# Oscillation threshold of a single-plug pulsating heat pipe

A liquid plug confines a vapour bubble in a tube of inner diameter $D$, with its meniscus on a wetted condenser wall. Under the premises below, the rest state is linearly unstable to a growing oscillation when

$$U\,(T_v-T_c)>\frac{8\,\nu_l\,\rho_v\,h_{fg}}{D}.\tag{1}$$

Here $U$ is the film condensation coefficient, $T_v$ and $\rho_v$ are the temperature and rest density of the vapour, $T_c<T_v$ is the wall temperature, $\nu_l$ the kinematic viscosity of the liquid and $h_{fg}$ the latent heat per unit mass. Holding the vapour mass constant is wrong and removes this instability.

## Premises

- The tube has cross-section $A=\pi D^2/4$ and is closed at the vapour end. The meniscus displacement $x$ is positive away from that end, and the vapour volume is $A(L_v+x)$.
- The plug has constant length $L_l$ and density $\rho_l$ and faces a constant back pressure $p_0$. Gravity, capillary pressure and the film volume are omitted.
- The drag is taken as that of steady laminar (Poiseuille) flow at the instantaneous mean velocity, $8\pi\rho_l\nu_lL_l\dot x$.
- The vapour is an isothermal ideal gas of pressure $p$, mass $m$ and molecular mass $M$. At rest $p=p_0$ and $m=m_0=\rho_vAL_v$, with $\rho_v=p_0M/(k_BT_v)$.
- The evaporator supplies vapour at a constant rate. Vapour condenses on a wetted wall length $\ell+x$ with mass flux $U(T_v-T_c)/h_{fg}$, taken as independent of pressure. Supply and condensation balance at rest.
- Disturbances are kept to first order, with $|x|\ll L_v$ and $|x|<\ell$.

Define three rates $\gamma$, $\omega_0$ and $\sigma$ by

$$\gamma=\frac{32\nu_l}{D^2},\qquad \omega_0^2=\frac{p_0}{\rho_lL_lL_v},\qquad \sigma=\frac{4U(T_v-T_c)}{\rho_vh_{fg}D}.$$

Newton's law for the plug, divided by its mass $\rho_lAL_l$, is

$$\ddot x+\gamma\dot x=\frac{p-p_0}{\rho_lL_l}.\tag{2}$$

## Wrong attempt: constant vapour mass

1. The plug seals the bubble, so $m=m_0$.
2. Boyle's law then gives $p-p_0=-p_0x/L_v$.
3. Equation (2) becomes $\ddot x+\gamma\dot x+\omega_0^2x=0$.
4. With $x\propto e^{st}$, the roots are $s=-\gamma/2\pm i\sqrt{\omega_0^2-\gamma^2/4}$.

**Wrong answer:** the plug is a damped mass on a gas spring, and every disturbance decays.

## The symptom

The answer contains neither $U$ nor $T_v-T_c$, so cooling the wall would change nothing. It also violates the mass balance. A displacement exposes an extra wetted area $\pi Dx$ while the supply stays fixed, so

$$\dot m=-\frac{\pi D\,U(T_v-T_c)}{h_{fg}}\,x=-\rho_vA\,\sigma x.\tag{3}$$

The motion found in step 4 therefore changes the mass that step 1 held fixed.

## The faulty line

Step 1 is at fault: the plug blocks the escape of vapour, but not its condensation. The mass is a third dynamical variable beside $x$ and $\dot x$.

## Mended derivation

Write the excess vapour mass as a length, $y=(m-m_0)/(\rho_vA)$. The gas law gives $p=p_0(L_v+y)/(L_v+x)$, or $p-p_0=p_0(y-x)/L_v$ to first order. Equations (2) and (3) become

$$\ddot x+\gamma\dot x+\omega_0^2x=\omega_0^2y,\qquad \dot y=-\sigma x.$$

Solutions proportional to $e^{st}$ require

$$P(s)=s^3+\gamma s^2+\omega_0^2s+\omega_0^2\sigma=0.\tag{4}$$

All coefficients are positive, so no real root is positive or zero. There are three cases.

- For $\sigma<\gamma$, the Routh–Hurwitz criterion for a cubic, $\gamma\omega_0^2>\omega_0^2\sigma$, is met and all modes decay.
- For $\sigma=\gamma$, $P=(s+\gamma)(s^2+\omega_0^2)$, which gives an undamped oscillation at $\omega_0$.
- For $\sigma>\gamma$, $P(-\gamma)=\omega_0^2(\sigma-\gamma)>0$, so there is a real root $-r$ with $r>\gamma$. The other two roots sum to $r-\gamma>0$. Neither can be real and positive, so they form a growing complex pair $\lambda\pm i\Omega$.

The sum and product of the roots give

$$\lambda=\frac{r-\gamma}{2},\qquad \Omega^2=\frac{\omega_0^2\sigma}{r}-\lambda^2.\tag{5}$$

Inserting the definitions into $\sigma>\gamma$ yields (1), which contains none of the lengths $L_l$, $L_v$ and $\ell$.

For a trial motion $x=X\cos\omega_0t$, the oscillating part of $y$ is $\sigma\dot x/\omega_0^2$. The lost force per unit plug mass is thus $\omega_0^2y=\sigma\dot x$, a negative drag. It supplies a mean power $\sigma\omega_0^2X^2/2$ per unit mass, against a viscous loss of $\gamma\omega_0^2X^2/2$.

## Size of the error

Take a water plug in a copper tube with $D$ = 2 mm and $T_v$ = 340 K. The copper enters through its temperature, $T_c$ = 335 K. Water is represented by a model fluid with $M$ = 18 amu and the assumed values $\rho_l$ = 1000 kg/m³, $\nu_l$ = 0.4 mm²/s and $h_{fg}$ = 2300 kJ/kg. Also assumed are $p_0$ = 27 kPa, $U$ = 1000 W/(m² K), $L_l$ = 10 cm and $L_v$ = 10 cm. The results are those of this model.

These inputs give $\rho_v$ = 0.172 kg/m³, $\gamma$ = 3.20 s⁻¹, $\omega_0$ = 52.0 s⁻¹ and $\sigma$ = 25.3 s⁻¹. The real root of (4) has $r$ = 21.9 s⁻¹, and (5) gives the oscillating mode.

| Quantity | Constant mass (wrong) | Mended |
|---|---|---|
| Threshold heat flux (W/m²) | none | 633 |
| Threshold $T_v-T_c$ (K) | none | 0.633 |
| Growth rate (s⁻¹) | −1.60 | 9.37 |
| Frequency (Hz) | 8.27 | 8.75 |
| Amplitude factor per period | 0.824 | 2.92 |

The condenser flux of 5000 W/m² is 7.90 times the threshold. The attempt underestimates the frequency by 5.5 % and the growth rate by $r/2$ = 11.0 s⁻¹, which reverses its sign: it predicts decay where the model's oscillation grows by a factor of 2.92 in each period.

The mended growth rate rises through zero at $T_v-T_c$ = 0.633 K, while the constant-mass value stays at $-\gamma/2$ = −1.60 s⁻¹ however cold the wall is. The plot shows both against $T_v-T_c$, with $T_c$ varied and $T_v$ = 340 K and all other inputs held fixed. They agree only at $T_c=T_v$, where nothing condenses and the vapour mass really is constant.

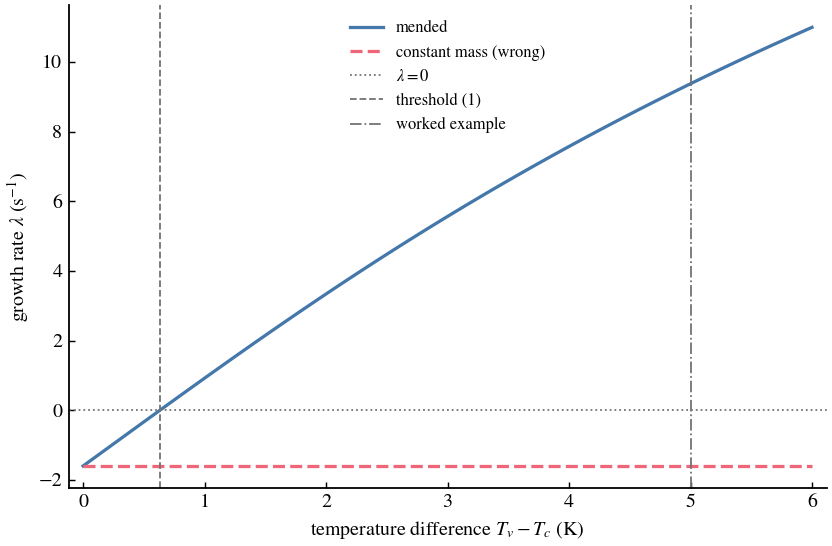

